# Appendix A. Transit time through a base with a constant aiding field

**Conventions.** The base of an n-p-n transistor is p-type and extends from the emitter edge $x=0$ to the collector edge $x=W$. All quantities depend on $x$ alone. The elementary charge $q$ is positive, $k$ is the Boltzmann constant and $T$ the uniform temperature. An electric field $\mathcal E$ is positive when it points towards the collector. The electron flux $\Phi$ is the number of electrons per area and time that move towards the collector.

**Premises.** Boltzmann statistics and the Einstein relation hold, and the acceptors are fully ionised. The electron density $n$ is small compared with the acceptor density $N$, so that the hole density is $p=N(x)$. The hole current is zero, and recombination in the base is left out. The electron diffusion coefficient $D_n$ depends neither on position nor on field.

## Problem 1. Which doping profile gives a constant field?

Find the field that keeps the holes at rest in a base of uniform band gap. Then find the profile $N(x)$ for which this field is constant.

**Solution.** The hole current density is the sum of drift and diffusion,

$$J_p = q\mu_p p\,\mathcal E - qD_p\frac{dp}{dx}.$$

Setting $J_p=0$, $p=N$ and $D_p/\mu_p=kT/q$ gives

$$\mathcal E=\frac{kT}{q}\,\frac{1}{N}\frac{dN}{dx}=\frac{kT}{q}\,\frac{d\ln N}{dx}.$$

The field is constant when $\ln N$ is linear in $x$. With the end values $N(0)$ and $N(W)$ this means

$$N(x)=N(0)\,e^{-\eta x/W},\qquad \eta=\ln\frac{N(0)}{N(W)},\qquad \mathcal E=-\frac{kT}{q}\,\frac{\eta}{W}.\tag{A1}$$

For $N(0)>N(W)$ the field points towards the emitter. The force $-q\mathcal E$ on an electron then points towards the collector, so the field aids the transit.

The profile is consistent with Poisson's equation. For uniform permittivity a constant field requires zero charge density, and $p=N$ supplies it when the small electron charge is left out.

## Problem 2. How does a graded band gap enter?

Let the gap fall linearly from $E_g(0)$ to $E_g(W)=E_g(0)-\Delta E_g$, while $N(x)$ keeps the exponential form. The effective densities of states $N_c$ and $N_v$ are taken as uniform. Find the electron flux.

**Solution.** Zero hole current means that the hole quasi-Fermi level $F_p$ is flat. From $p=N_v\exp[(E_v-F_p)/kT]$ it follows that

$$\frac{dE_v}{dx}=kT\,\frac{d\ln N}{dx}=-\frac{kT}{W}\ln\frac{N(0)}{N(W)}.$$

The conduction-band edge is $E_c=E_v+E_g$, and the gap contributes the slope $-\Delta E_g/W$. Hence

$$\frac{dE_c}{dx}=-\frac{kT}{W}\,\eta,\qquad \eta=\ln\frac{N(0)}{N(W)}+\frac{\Delta E_g}{kT}.\tag{A2}$$

The electron flux is driven by the slope of the electron quasi-Fermi level $F_n=E_c+kT\ln(n/N_c)$:

$$\Phi=-\frac{D_n}{kT}\,n\,\frac{dF_n}{dx}=-\frac{D_n}{kT}\,n\,\frac{dE_c}{dx}-D_n\frac{dn}{dx}.$$

Inserting the slope from (A2) gives

$$\Phi=v\,n-D_n\frac{dn}{dx},\qquad v=\frac{\eta D_n}{W}.\tag{A3}$$

Doping gradient and gap gradient act on the electrons through the single number $\eta$. With doping alone, $\eta=\ln[N(0)/N(W)]$. With uniform doping, $\eta=\Delta E_g/kT$; the valence-band edge is then flat and the electrons feel a quasi-field from the gap.

## Problem 3. What is the electron profile?

Solve (A3) for steady flow and $\eta>0$. The collector junction removes every arriving electron, which is modelled by $n(W)=0$.

**Solution.** Without recombination, steady flow makes $\Phi$ independent of $x$. Multiplying (A3) by $-e^{-vx/D_n}/D_n$ turns it into

$$\frac{d}{dx}\left(n\,e^{-vx/D_n}\right)=-\frac{\Phi}{D_n}\,e^{-vx/D_n}.$$

Integration from $x$ to $W$ with $n(W)=0$ gives

$$n(x)\,e^{-vx/D_n}=\frac{\Phi}{v}\left(e^{-vx/D_n}-e^{-vW/D_n}\right).$$

Since $vW/D_n=\eta$, the profile is

$$n(x)=\frac{\Phi W}{\eta D_n}\left[1-e^{-\eta(1-x/W)}\right].\tag{A4}$$

Its derivative, $-(\Phi/D_n)\,e^{-\eta(1-x/W)}$, is negative throughout the base. The electron density is therefore largest at the emitter edge. It stays below $\Phi/v$, the density that would carry the same flux by drift alone.

## Problem 4. What is the transit time?

The base transit time is defined as the number of electrons stored per area, divided by the flux:

$$\tau_B=\frac{1}{\Phi}\int_0^W n(x)\,dx.$$

Evaluate it for the profile (A4).

**Solution.** With $s=1-x/W$ the integral becomes

$$\tau_B=\frac{W^2}{\eta D_n}\int_0^1\left(1-e^{-\eta s}\right)ds=\frac{W^2}{\eta D_n}\left(1-\frac{1-e^{-\eta}}{\eta}\right).$$

Over a common denominator this is

$$\boxed{\;\tau_B=\frac{W^2}{D_n}\,f(\eta),\qquad f(\eta)=\frac{\eta-1+e^{-\eta}}{\eta^2}\;}\tag{A5}$$

## Problem 5. Is this the mean time of travel of one electron?

An electron starts at $x=0$. It drifts with velocity $v$, diffuses with coefficient $D_n$, is reflected at $x=0$ and is removed at $x=W$. Find its mean time of arrival at the collector edge.

**Solution.** Let $\theta(x)$ be the mean remaining time for an electron at $x$. In a short time $dt$ its displacement $\delta$ has the mean $v\,dt$ and the mean square $2D_n\,dt$, to first order in $dt$. The remaining time before the step equals $dt$ plus the average remaining time after it:

$$\theta(x)=dt+\theta(x)+v\,\theta'(x)\,dt+D_n\,\theta''(x)\,dt.$$

Therefore

$$D_n\theta''+v\,\theta'=-1,\qquad \theta'(0)=0,\qquad \theta(W)=0.$$

The first condition expresses reflection, the second removal. Integrating once with $\theta'(0)=0$ gives

$$\theta'(x)=-\frac{1}{v}\left(1-e^{-vx/D_n}\right).$$

A second integration, from $0$ to $W$, yields

$$\theta(0)=\frac{1}{v}\int_0^W\left(1-e^{-vx/D_n}\right)dx=\frac{W}{v}-\frac{D_n}{v^2}\left(1-e^{-\eta}\right).$$

Inserting $v=\eta D_n/W$ reproduces (A5), so $\theta(0)=\tau_B$. The ratio of stored electrons to flux is thus the mean arrival time of an electron that cannot return to the emitter.

## Problem 6. What are the limits for weak and strong fields?

Find $\tau_B$ for $\eta\to0$ and for $\eta\to\infty$, and show how it varies in between.

**Solution.** Integration by parts confirms the form

$$f(\eta)=\int_0^1(1-s)\,e^{-\eta s}\,ds.\tag{A6}$$

At $\eta=0$ the integral is $1/2$. Expanding the exponential to first order gives

$$f(\eta)=\frac12-\frac{\eta}{6}+O(\eta^2),\qquad \tau_B\to\frac{W^2}{2D_n}\quad(\eta\to0).$$

This is the transit time by diffusion alone. For large $\eta$, (A5) gives

$$\eta f(\eta)=1-\frac{1-e^{-\eta}}{\eta}\to1,\qquad \tau_B\simeq\frac{W^2}{\eta D_n}=\frac{W}{v}\quad(\eta\to\infty).$$

This is the transit time by drift alone. For every finite $\eta>0$ the value of $\eta f$ is below 1, so $\tau_B$ is shorter than $W/v$. The reason is contained in (A4): the density stays below $\Phi/v$, so fewer electrons are stored than in pure drift at the same flux.

Differentiating (A6) under the integral gives

$$f'(\eta)=-\int_0^1 s(1-s)\,e^{-\eta s}\,ds<0,\qquad f''(\eta)=\int_0^1 s^2(1-s)\,e^{-\eta s}\,ds>0.$$

A stronger aiding field shortens the transit, and equal steps of $\eta$ bring smaller and smaller savings.

The transit time follows the diffusion limit for weak fields and the drift limit for strong ones, and it stays below both in between. The curves show $\tau_B$ in units of $W^2/D_n$ against $\eta$ on logarithmic axes, so that they hold for any fixed $W$ and $D_n$. The two limits cross at $\eta=2$, where the full result bends gradually from one to the other.

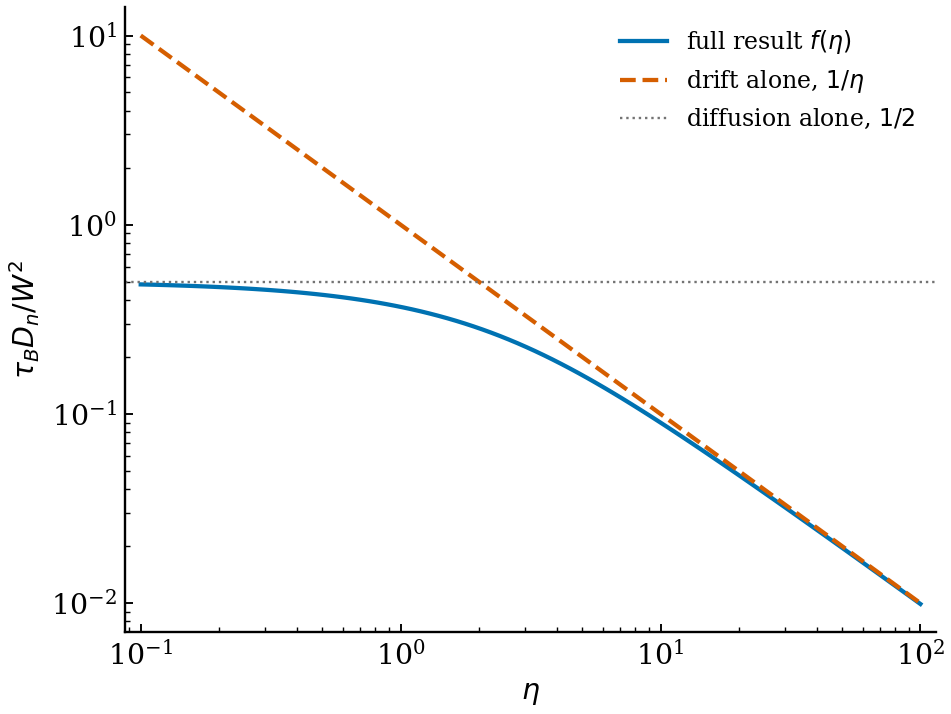

## Problem 7. How fast is a germanium drift transistor?

A germanium base at 300 K has an exponential acceptor profile with the doping ratio $N(0)/N(W)$ = 100. Its width is assumed to be 1000 nm and its electron diffusion coefficient 50 cm²/s. Find the field, the drift velocity and the transit time, and compare the latter with that of a uniformly doped base of the same $W$ and $D_n$. Then check the premise $n\ll N$ for an assumed acceptor density $N(0)$ of 10¹⁸ cm⁻³ and an assumed collector current density of 100 A/cm².

**Solution.** The doping ratio gives $\eta$ = 4.61. By (A1) the magnitude of the field is 1190 V/cm, and by (A3) the drift velocity is 2.30 × 10⁶ cm/s.

The transit-time function is $f(\eta)$ = 0.170. Equation (A5) then gives

$\tau_B$ = **34.1 ps**.

The uniformly doped base has $W^2/(2D_n)$ = 100 ps. The built-in field therefore shortens the transit by a factor of 2.93. The drift time $W/v$ would be 43.4 ps, which is longer than $\tau_B$, as Problem 6 requires.

The same model base with other doping ratios gives the following values.

| $N(0)/N(W)$ | $\eta$ | $f(\eta)$ | $\tau_B$ (ps) |
|---:|---:|---:|---:|
| 1 | 0 | 1/2 | 100 |
| 10 | 2.30 | 0.265 | 52.9 |
| 100 | 4.61 | 0.170 | 34.1 |
| 1000 | 6.91 | 0.124 | 24.8 |

Each row raises $\eta$ by the same amount, and each step saves less time than the one before.

For the check of the premise, the collector current density has the magnitude $J_C=q\Phi$. At the emitter edge (A4) gives

$$n(0)=\frac{J_CW}{q\,\eta D_n}\left(1-e^{-\eta}\right),$$

which is 2.68 × 10¹⁴ cm⁻³. The lowest acceptor density is $N(W)$ = 1.00 × 10¹⁶ cm⁻³. Since $n(x)\le n(0)$ and $N(x)\ge N(W)$, the ratio $n/N$ is at most 2.7 percent anywhere in the base. The premise of a small electron density is met.

## Problem 8. Which gap gradient does the same, and what halves the transit time?

(a) Replace the doping gradient by a gap gradient in a uniformly doped model base with the same $T$, $W$ and $D_n$. The gap at the emitter edge is that of germanium. Find the gap at the collector edge for which $\tau_B$ is unchanged.

(b) Find the doping ratio that halves the transit time of the uniform base.

**Solution.** (a) By (A2), equal $\eta$ requires

$$\Delta E_g=kT\ln\frac{N(0)}{N(W)},$$

where the right-hand side refers to the doping ratio of Problem 7. The required drop is 119 meV. The compiled gap of germanium is 0.66 eV at 300 K (listed by Wing, 2021). The gap of the model base must therefore fall linearly to 0.541 eV at the collector edge, a reduction by 18.0 percent.

(b) Halving $W^2/(2D_n)$ requires $f(\eta)=1/4$, that is,

$$\eta-1+e^{-\eta}=\frac{\eta^2}{4}.$$

Because $f$ decreases steadily from $1/2$ to zero, this equation has one positive root, $\eta$ = 2.56. The corresponding doping ratio $e^{\eta}$ is 12.9. It depends on neither $W$ nor $D_n$, since both cancel when the two transit times are compared.